Reciprocity of composition errors caused by thermochemical data

Silicon and fluorine react in a closed amount of matter at fixed temperature T and pressure P. The standard free energy of SiF₂ is uncertain. This guide derives how such an error moves every equilibrium amount, and why, to first order, the errors come in equal pairs. At each "Predict", cover the lines below it and write down your answer first.

1. Premises and conventions

The model admits four species: pure solid silicon and the gases SiF₂, SiF₃ and SiF₄. They carry the indices s, 2, 3 and 4, in this order. Their amounts nⱼ, in moles, form the column vector n. The gases form one ideal mixture with total amount N = n₂ + n₃ + n₄ and mole fractions xⱼ = nⱼ/N.

The chemical potentials are

μₛ = gₛ,
μⱼ = gⱼ + RT ln(P/P°) + RT ln(nⱼ/N) for j = 2, 3, 4.

For a gas, gⱼ is the molar standard free energy at T and standard pressure P°. For the solid, gₛ is the molar free energy at T and P. The four values gⱼ are independent data, and changing one means holding the other three fixed.

The element totals are fixed and positive:

silicon: nₛ + n₂ + n₃ + n₄ = b_Si,
fluorine: 2n₂ + 3n₃ + 4n₄ = b_F.

Call a vector n allowed if it satisfies both balances and has no negative entry. Equilibrium is the allowed n that minimises

G(n; g) = Σⱼ nⱼμⱼ = Σⱼ nⱼgⱼ + Φ(n).

Here Φ collects the pressure and mixing terms and does not contain g. A minimum exists: the allowed set is closed and bounded, N ≥ b_F/4 > 0, and G is continuous there if n ln(n/N) is given its limit 0 at n = 0. Write Gmin(g) for the minimum value.

The last premise is that at the data of interest all four amounts are positive at the minimum. The illustration checks this for its own data.

2. Concavity of the minimum

Predict: for a fixed n, what kind of function of g is G? What does minimising over n do to it?

For fixed n, G is a linear function of g plus a constant. Take two data sets g and g′ and a number θ between 0 and 1. Then

Gmin(θg + (1−θ)g′) = min over n of [θG(n; g) + (1−θ)G(n; g′)]
≥ θGmin(g) + (1−θ)Gmin(g′).

The inequality holds because one common n cannot make either term smaller than its own separate minimum. So Gmin is concave in g.

3. The sign rule for errors of any size

Let n minimise G for data g, and let n′ minimise it for data g′. Each is at least as good as the other for its own data:

G(n; g) ≤ G(n′; g),
G(n′; g′) ≤ G(n; g′).

Predict: what remains when you add these two lines?

Φ(n) and Φ(n′) each appear once on both sides and cancel. The linear terms give

Σⱼ (n′ⱼ − nⱼ)(g′ⱼ − gⱼ) ≤ 0.

If only gₖ differs between the data sets, this reads (n′ₖ − nₖ)(g′ₖ − gₖ) ≤ 0. Raising gₖ therefore never raises nₖ. No derivative was used, so the rule also covers large errors.

4. Curvature along allowed changes

Derivatives of n require a unique minimum that moves smoothly. First, ∂G/∂nⱼ = μⱼ. The extra terms from differentiating the logarithms are RT Σₖ nₖ ∂ln(nₖ/N)/∂nⱼ = RT(1 − 1) = 0, with the sum over the gases.

Differentiating once more gives the matrix H of second derivatives. Its gas entries are

Hⱼₖ = RT(δⱼₖ/nⱼ − 1/N),

where δⱼₖ is 1 for j = k and 0 otherwise. All entries involving the solid are zero. For a change d of the amounts, with D = d₂ + d₃ + d₄,

dᵀHd = RT[Σ dⱼ²/nⱼ − D²/N] = RT Σ nⱼ(dⱼ/nⱼ − D/N)²,

again with sums over the gases. Expanding the square on the right reproduces the middle expression. Hence dᵀHd ≥ 0.

Predict: can it vanish for a nonzero d that conserves both elements?

It vanishes only if every gas changes in the same proportion, dⱼ = τnⱼ. The fluorine balance then demands τb_F = 0, so τ = 0 and no gas changes. The silicon balance then gives dₛ = 0. So H is positive definite on the changes that conserve the elements.

G is therefore strictly convex on the allowed points with all amounts positive, and convex up to the boundary by continuity. A second minimum point would make G constant on the segment joining it to the positive one. That contradicts strict convexity, so the minimum point is unique.

5. The response matrix

Two independent reactions span all changes that conserve the elements:

Si(s) + SiF₄ → 2 SiF₂,
SiF₂ + SiF₄ → 2 SiF₃.

Their stoichiometric numbers, in the order s, 2, 3, 4, are the columns of a matrix Z:

first column: (−1, 2, 0, −1),
second column: (0, −1, 2, −1).

Every conserving change is dn = Z dξ, where ξ holds the two reaction extents. At a minimum with positive amounts, G is stationary in both extents:

Zᵀμ = 0.

By convexity, a positive allowed point that satisfies this condition is the minimum.

Predict: change the data by dg. What must happen to the stationarity condition?

It must stay satisfied. The potentials change by dμ = dg + H dn, so

Zᵀdg + ZᵀHZ dξ = 0.

Section 4 shows that ZᵀHZ is positive definite, hence invertible. The implicit function theorem then makes ξ a smooth function of g near the given data. Solving for dξ and multiplying by Z gives

dn = M dg, with M = −Z(ZᵀHZ)⁻¹Zᵀ and Mⱼₖ = ∂nⱼ/∂gₖ.

6. Slope of the minimum and reciprocity

Predict: differentiate Gmin with respect to gⱼ. Why do the shifts of the amounts drop out?

The chain rule gives

∂Gmin/∂gⱼ = nⱼ + Σₖ μₖ ∂nₖ/∂gⱼ.

The vector ∂n/∂gⱼ equals Z ∂ξ/∂gⱼ, and μᵀZ = 0 at equilibrium. The sum vanishes, so

∂Gmin/∂gⱼ = nⱼ.

Differentiate again. Since n is smooth in g, the mixed second derivatives of Gmin are equal:

∂nⱼ/∂gₖ = ∂²Gmin/∂gₖ∂gⱼ = ∂nₖ/∂gⱼ.

This is the reciprocity of composition errors. M is the matrix of second derivatives of a concave function, so it is symmetric and negative semidefinite. The explicit formula for M shows both properties as well.

Each row of Z contains a nonzero entry, so each diagonal element of M is strictly negative. A small rise of gⱼ therefore lowers nⱼ. The theorem concerns amounts at fixed element totals.

7. Errors that cancel

Predict: which data errors leave all amounts unchanged?

Add to each gⱼ a constant λ_Si per silicon atom and a constant λ_F per fluorine atom. On the allowed set, G then changes by λ_Si b_Si + λ_F b_F, which does not depend on n. The minimum point stays where it is. These two directions are the null directions of M, which is why M is semidefinite and not definite.

This freedom permits a convenient zero of energy. Choose λ_Si to make gₛ = 0, then λ_F to make g₄ = 0. With this choice g₂ is the free energy change of ½ Si(s) + ½ SiF₄ → SiF₂, and g₃ is that of ¼ Si(s) + ¾ SiF₄ → SiF₃, with each gas pure at P° and the solid at P.

8. Illustration: an uncertain SiF₂ value

Take T = 1500 K, P = 1000 Pa, P° = 100000 Pa, b_Si = 2 mol and b_F = 4 mol. The free energies are assumed model parameters: g₂ = 50 kJ/mol and g₃ = 40 kJ/mol, with gₛ = g₄ = 0. The results below belong to this model.

The two stationarity conditions read 2μ₂ = μ₄ and 2μ₃ = μ₂ + μ₄. Hence μ₂ = μ₄/2 and μ₃ = 3μ₄/4. With u = x₄^(1/4), these become

x₂ = k₂u², k₂ = (P°/P)^(1/2) exp(−g₂/RT),
x₃ = k₃u³, k₃ = (P°/P)^(1/4) exp(−g₃/RT),
x₄ = u⁴.

The mole fractions add to one:

k₂u² + k₃u³ + u⁴ = 1.

The left side rises steadily from 0 with u, so there is one positive root, u = 0.9279. The balances then give N = b_F/(2x₂ + 3x₃ + 4x₄) and nₛ = b_Si − N. The amounts are

Si(s): 0.884 mol
SiF₂: 0.174 mol
SiF₃: 0.114 mol
SiF₄: 0.827 mol

All are positive, as the last premise requires.

Predict: g₂ is raised slightly. Which amount must fall?

SiF₂ must. The second column of M gives the changes per kJ/mol of error in g₂:

Si(s): 0.00679 mol
SiF₂: −0.0138 mol
SiF₃: 5.02 × 10⁻⁴ mol
SiF₄: 0.00653 mol

Now test reciprocity without using M. Solve the equilibrium again with g₂ moved by ±0.001 RT, and separately with g₃ moved by the same steps. The central differences, per kJ/mol, are

change of SiF₃ caused by g₂: 5.024 × 10⁻⁴ mol,
change of SiF₂ caused by g₃: 5.024 × 10⁻⁴ mol.

They agree. To first order, a small error in the SiF₂ value disturbs the amount of SiF₃ as strongly as an equal small error in the SiF₃ value disturbs the amount of SiF₂.

Reciprocity does not fix the sign of such a cross effect. The one above is positive, while the amount of SiF₄ responds to a small rise of gₛ at the rate −0.00481 mol per kJ/mol.

Finally, assume an uncertainty of ±5 kJ/mol in g₂. Solving the equilibrium again at both ends gives

g₂ at its upper end: n₂ = 0.117 mol,
g₂ at its lower end: n₂ = 0.259 mol.

The linear rule M₂₂δg₂ predicts a change of −0.0691 mol at the upper end, while the full solution gives −0.0572 mol. The sizes differ because M itself changes with g₂. The signs agree, as the rule of section 3 requires for an error of any size.

How well does the linear rule follow the amount of SiF₂ as the error δg₂ grows? The plot compares the full solution with the tangent of slope M₂₂ taken at g₂ = 50 kJ/mol, with T = 1500 K, P = 1000 Pa, g₃ = 40 kJ/mol, b_Si = 2 mol and b_F = 4 mol held fixed. The two touch at δg₂ = 0, and the full solution lies above the tangent on both sides, so the linear rule overstates the fall of n₂ for positive errors and understates its rise for negative ones.

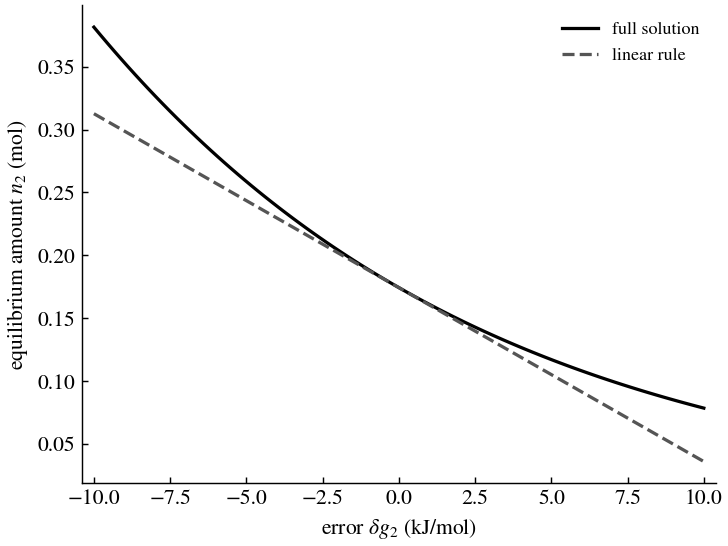

